Cavitation limit of a rubbery encapsulant under internal pressure

THE STATEMENT AND ITS TERMS

On the claim. A spherical void lies in an infinite, incompressible neo-Hookean solid of shear modulus G, with zero surface tension. Its radius is A when the solid is unstressed and a = λA under load. The excess pressure that holds it in equilibrium is

P = G f(λ),  with f(λ) = 5/2 − 2/λ − 1/(2λ⁴).  (1)

The void expands without bound as P rises to P_c = 5G/2 = 5E/6, where E is Young's modulus.

On "excess". P = p_in − p_∞ is the pressure in the void minus the hydrostatic pressure far away. Stresses are true stresses, force per deformed area, and are positive in tension. Loading is isothermal, inertia and body forces are absent, and the deformation keeps spherical symmetry.

On "neo-Hookean". With principal stretches λ₁, λ₂, λ₃, the free energy per unit volume is

W = (G/2)(λ₁² + λ₂² + λ₃² − 3),  with λ₁λ₂λ₃ = 1.  (2)

In a simple shear of amount κ the squared stretches add up to 3 + κ². Then W = Gκ²/2, which identifies G as the shear modulus.

On the step from G to E. A bar with free sides, stretched by a factor l, has lateral stretches 1/√l, so W = (G/2)(l² + 2/l − 3). Young's modulus is the second derivative of W at l = 1. Hence E = 3G and 5G/2 = 5E/6.

On "incompressible". A material point moves from radius R to radius r. The volume between it and the void wall is conserved, so

r³ = R³ + c,  with c = a³ − A³.  (3)

Both hoop stretches equal s = r/R, and the radial stretch is dr/dR = R²/r² = s⁻². Since s³ = 1 + c/R³, the hoop stretch around an expanded void falls from λ at the wall to 1 at infinity. The single number λ thus fixes the whole deformation.

ROUTE 1: BALANCE OF FORCES

On the unknown pressure in the solid. A hydrostatic stress does no work in a motion that conserves volume, so the deformation determines the stress up to an isotropic term −q(r). The principal stresses are σᵢ = λᵢ ∂W/∂λᵢ − q = Gλᵢ² − q. The radial and hoop stresses are therefore

σ_r = Gs⁻⁴ − q,  σ_θ = Gs² − q,

and q drops out of their difference:

σ_θ − σ_r = G(s² − s⁻⁴).  (4)

On the equilibrium equation. Cut a thin shell between r and r + dr into two halves. The radial stress on a hemisphere has the axial resultant πr²σ_r, and the hoop stress acts on the cut ring of area 2πr dr. Balance of one half requires d(πr²σ_r) = 2πrσ_θ dr, or

dσ_r/dr = 2(σ_θ − σ_r)/r.  (5)

The boundary conditions are σ_r = −p_in at r = a and σ_r → −p_∞ at infinity. The total rise of σ_r is thus P, and

P = 2 ∫ (σ_θ − σ_r) dr/r,  r from a to ∞.  (6)

The two pressures enter through their difference, so a remote hydrostatic tension deforms the solid as an equal internal pressure does.

On the change of variable. Take λ > 1. From s = r/R follows ds/s = dr/r − dR/R. Equation (3) gives R² dR = r² dr, that is, dR/R = s³ dr/r. Together they give

dr/r = −ds/[s(s³ − 1)].

The minus sign reverses the limits, so that s runs from 1 to λ. The denominator vanishes at s = 1, but so does the stress difference, because s² − s⁻⁴ = (s³ − 1)(s³ + 1)/s⁴. The common factor cancels and leaves

P = 2G ∫ (s⁻² + s⁻⁵) ds,  s from 1 to λ.  (7)

On the result. The integral is

P = 2G(1 − 1/λ) + (G/2)(1 − 1/λ⁴),

which is (1). As λ → ∞ the first term tends to 2G and the second to G/2, with the sum 5G/2. The integrand of (7) is positive, so each P between 0 and 5G/2 belongs to one finite radius, and no finite radius balances P ≥ 5G/2.

On a finite pressure with a diverging stress. By (4), the stress difference at the wall grows as Gλ². The highly stretched material, however, occupies a thin layer: at large s its relative thickness |dr/r| is s⁻⁴ ds to leading order. The product of stress and thickness falls as s⁻², and its integral converges.

On the stress field. Integrating (5) from any radius r to infinity gives σ_r = −p_∞ − G f(s). It follows that q = Gs⁻⁴ + p_∞ + G f(s), and the stress is known at every point.

ROUTE 2: MINIMUM OF THE POTENTIAL ENERGY

On the work of the pressures. This route starts again from (2) and (3) and uses no stress. Let V₀ = 4πA³/3. The void gains the volume ΔV = V₀(λ³ − 1), and by (3) every material sphere around it gains the same volume. The inner pressure does the work p_in ΔV and the outer pressure does the work −p_∞ ΔV. At fixed pressures, a stable state is a minimum of

Π = U − PΔV,  (8)

where U is the elastic free energy of the whole solid.

On the energy integral. With the stretches s⁻², s, s, the energy density is W = (G/2)(2s² + s⁻⁴ − 3). Summing over shells of volume 4πR² dR gives

U = 2πG ∫ (2r² + R⁶/r⁴ − 3R²) dR,  R from A to ∞.  (9)

Each of the three terms diverges when integrated separately, so they are kept together. Far from the void the leading orders are W = 6G(s − 1)² and s − 1 = c/(3R³). The combined integrand therefore falls as R⁻⁴, and U is finite.

On finding the antiderivative. With dr/dR = R²/r², the product rule gives

d(Rr²)/dR = r² + 2R³/r,
d(R⁴/r)/dR = 4R³/r − R⁶/r⁴.

Twice the first line minus the second is 2r² + R⁶/r⁴. An antiderivative of the integrand in (9) is therefore

Φ = 2Rr² − R⁴/r − R³ = R³(2s² − 1/s − 1).

On the term at infinity. The bracket in Φ tends to zero while R³ diverges. Substituting R³ = c/(s³ − 1) gives

Φ = c(2s² − 1/s − 1)/(s³ − 1).

At s = 1 the derivative of the bracket in the numerator is 5 and that of the denominator is 3. By l'Hôpital's rule, Φ → 5c/3. At the wall, Φ = A³(2λ² − 1/λ − 1). Subtracting, and using c = A³(λ³ − 1) and 2πA³ = 3V₀/2, yields for any λ > 0

U = GV₀[5λ³/2 − 3λ² + 3/(2λ) − 1].  (10)

As a check, U vanishes at λ = 1.

On the limit as an energy per volume. Equation (10) gives U/ΔV → 5G/2 as λ → ∞. A large void stores the energy 5G/2 for each unit of volume gained, while the pressures supply P for the same unit. Inserting (10) into (8) displays the competition:

Π/V₀ = (5G/2 − P)λ³ − 3Gλ² + 3G/(2λ) + P − G.  (11)

For P < 5G/2, Π tends to +∞ both as λ → 0 and as λ → ∞, so it has a minimum at a finite radius. For P > 5G/2 the cubic term drives Π to −∞. At P = 5G/2 the term −3Gλ² does the same. The threshold is thus P_c = 5G/2.

On stability. Differentiating (11) gives

dΠ/dλ = 3V₀λ²[G f(λ) − P],

which vanishes on the curve (1). Since f′(λ) = 2/λ² + 2/λ⁵ is positive, the bracket changes sign once for P < P_c, from negative to positive. That state is the global minimum among spherical states. For P ≥ P_c the bracket is negative at every radius, and no energy barrier opposes growth.

On the approach to the limit. Since f′(1) = 4, the initial response is P = 4G(λ − 1) to first order. At the other end, P_c − P = G[2/λ + 1/(2λ⁴)], so λ diverges as 2G/(P_c − P). Solving (1) and inserting s = λ in (4) gives:

P/P_c | λ | (σ_θ − σ_r)/G at the wall
0.2 | 1.16 | 0.794
0.5 | 1.68 | 2.71
0.8 | 4.02 | 16.1
0.95 | 16.0 | 256

WHAT EACH ROUTE ASSUMES

On the shared premises. Both routes use spherical symmetry, incompressibility, an existing void and the law (2). The wall stretch equals λ, so the limit requires that (2) hold, and that the solid remain untorn, at arbitrarily large stretch. If these premises are granted up to a finite stretch λ_m, the result is (1) up to the pressure G f(λ_m), which is below P_c.

On "infinite", also shared. For a body of unstressed outer radius B, the lower limit in (7) becomes the outer stretch s_B, with s_B³ = 1 + (λ³ − 1)A³/B³. Then P = G[f(λ) − f(s_B)]. At fixed B both values of f tend to 5/2 as λ → ∞, so P passes through a maximum and returns to zero. For B/A = 100 the maximum is 2.40 G, at λ = 26.8. The value 5G/2 thus requires taking B → ∞ before λ → ∞.

The excess pressure P/G is plotted against the wall stretch λ, at zero surface tension, for the infinite solid and for bodies with B/A = 100 and 10. The curve of the infinite solid rises monotonically toward 5/2. Each finite body follows it at small stretch, then passes through a maximum and falls toward zero; the larger body follows it further and comes closer to the limit.

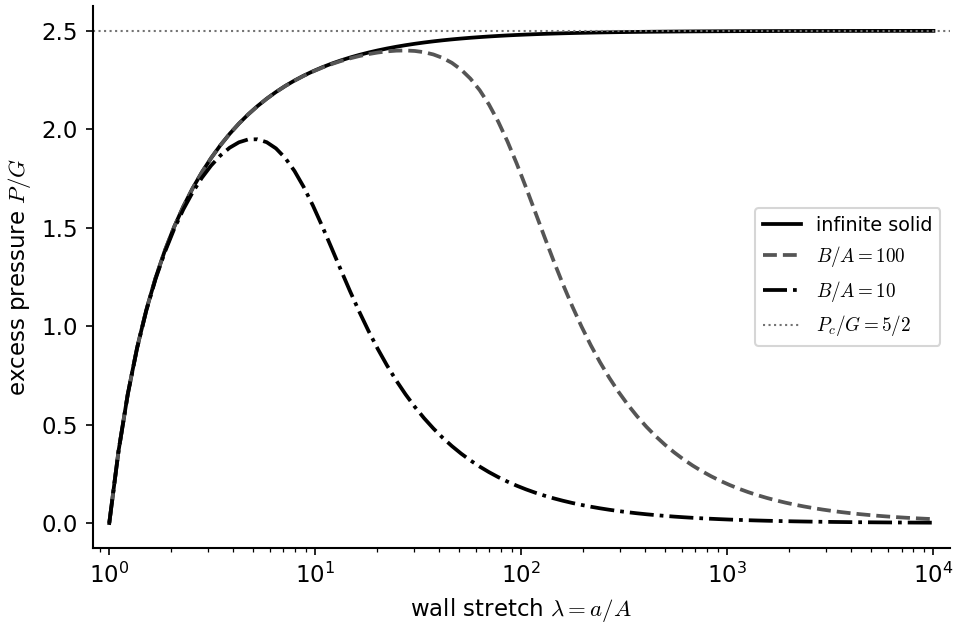

On the premises of Route 1. It needs differentiable stresses, the local balance (5), the two boundary conditions and a law for σ_θ − σ_r. It yields the stress field and makes no comparison of energies. Equation (6) holds whether or not the stress derives from a free energy, so it admits a viscous stress.

On time dependence, through Route 1. Add to the stress 2η times the rate of deformation, with a constant viscosity η. By (3) the radial velocity is v = (a²/r²) da/dt. The hoop rate is v/r and the radial rate is −2v/r, so (4) gains 6ηv/r. Equation (6) becomes

P = G f(λ) + 4η d(ln λ)/dt.

Start from λ = 1 at constant positive P. Below P_c the stretch rises toward the root of (1). Above P_c the rate d(ln λ)/dt lies between (P − P_c)/(4η) and P/(4η), so the radius grows without bound but is finite at every finite time. In this model the threshold is set by the relaxed modulus G, and η sets the time scale.

On the premises of Route 2. It needs reversible deformation with a free energy, a convergent total energy, and pressures held fixed while the radius varies. It compares the states of the one-parameter family (3), so the stability it proves is stability against spherical disturbances. That its stationary state also balances forces at every point follows from the field q found in Route 1. Further energies enter by addition to Π.

On surface tension, through Route 2. A constant surface tension γ adds 4πγa² to Π and hence 2γ/a to the equilibrium pressure. With Γ = γ/(GA),

P/G = 5/2 − 2(1 − Γ)/λ − 1/(2λ⁴).

For Γ ≤ 1 the curve still rises monotonically to 5/2. For Γ > 1 it has a maximum at λ³ = 1/(Γ − 1), of height 5/2 + (3/2)(Γ − 1)^(4/3). The threshold therefore remains 5G/2 for voids with A ≥ γ/G.

THE PRESSURE SOURCE IN A MODEL SILICONE GEL

On the model. Take a gel with an assumed, temperature-independent modulus G = 20 kPa, under an ambient pressure of 100 kPa. Then E = 60 kPa and P_c = 50 kPa, so the limit is reached at an absolute void pressure of 150 kPa. An assumed surface tension of 0.02 N/m leaves this threshold unchanged for A ≥ 1 μm. The remaining comments take γ = 0, and all their numbers belong to the model.

On vapour with a supply. Let the void contain solvent vapour and no air. A supply of liquid solvent keeps it saturated without swelling the gel or changing G. The model solvent has an assumed boiling temperature T_b = 350 K at p_∞ and an assumed constant molar enthalpy of vaporisation L = 35 kJ/mol. For an ideal vapour, with the volume of the liquid set to zero and the gas constant written R_g, the Clausius–Clapeyron equation gives

p_in = p_∞ exp[(L/R_g)(1/T_b − 1/T)].

This pressure is independent of the radius, as Route 2 requires. Setting it equal to p_∞ + 5G/2 gives the cavitation temperature:

1/T_c = 1/T_b − (R_g/L) ln[1 + 5G/(2p_∞)].

Here T_c = 362.2 K, which is 12.2 K above the boiling temperature.

On vapour without a supply. Let the void instead hold a fixed amount of ideal vapour, which fills the radius A at T_b and p_∞. Equilibrium at a higher temperature T requires

p_∞(T/T_b)/λ³ = p_∞ + G f(λ).

The left side exceeds the right at λ = 1 and falls to zero with increasing λ, while the right side rises. There is thus one finite root at every such temperature. At the T_c found above it is λ = 1.009. At a fixed temperature, unbounded expansion therefore requires that solvent keep entering the void as it grows.